Follow the 2s function of a sodium atom through a deliberate error. A Phillips–Kleinman operator lifts the core functions 1s and 2s until they share the energy of the valence orbital 3s. Now tilt the 2s function used in the lifting term by an angle $\theta$, towards 3s in one test and towards 4s in the other, and the lowest level drops. Cover the legend. On one solid curve the lowest state is, at small angles, almost half 3s; on the other it contains no 3s at all. Which is which, judging by slope alone?

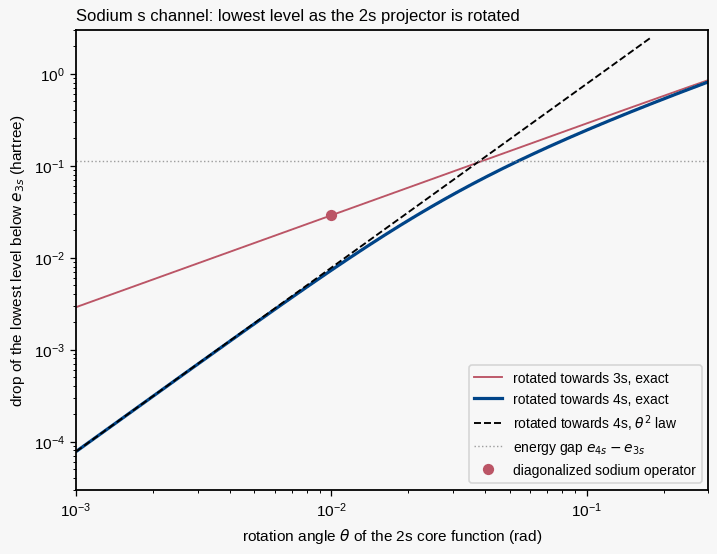

**Line of reasoning.** Start at the left edge and go one decade to the right. The salmon curve climbs one decade, the blue curve nearly two.

A drop proportional to $\theta$ means that 2s mixes with a partner at its own energy. Two degenerate states mix about equally however weak the coupling, so salmon is the half-3s state. A drop proportional to $\theta^2$ means that the partner lies across a gap. That partner is 4s, and blue is the state without 3s: still mostly 2s at small angles, with a little 4s.

The bend in the blue curve tests this. Divide the height of the salmon dot by its angle: the result, about 2.9 hartree, is the energy by which 2s was lifted. The coupling is roughly this energy times $\theta$. It should overcome the gap once it reaches half the height of the dotted line, which happens near $\theta\approx0.02$. There the blue curve has visibly left the dashed one. Farther right the gap matters less and less, and the two solid curves close up, so the slope identifies the partner only at small angles.

The smaller energy error thus belongs to the state with no valence character. The true 3s sits undisturbed just above it, and a program that accepts the lowest state would miss it.

*Levels: Hartree–Fock, frozen Na⁺ core. Curves: two-state formulas. Dot: full diagonalization.*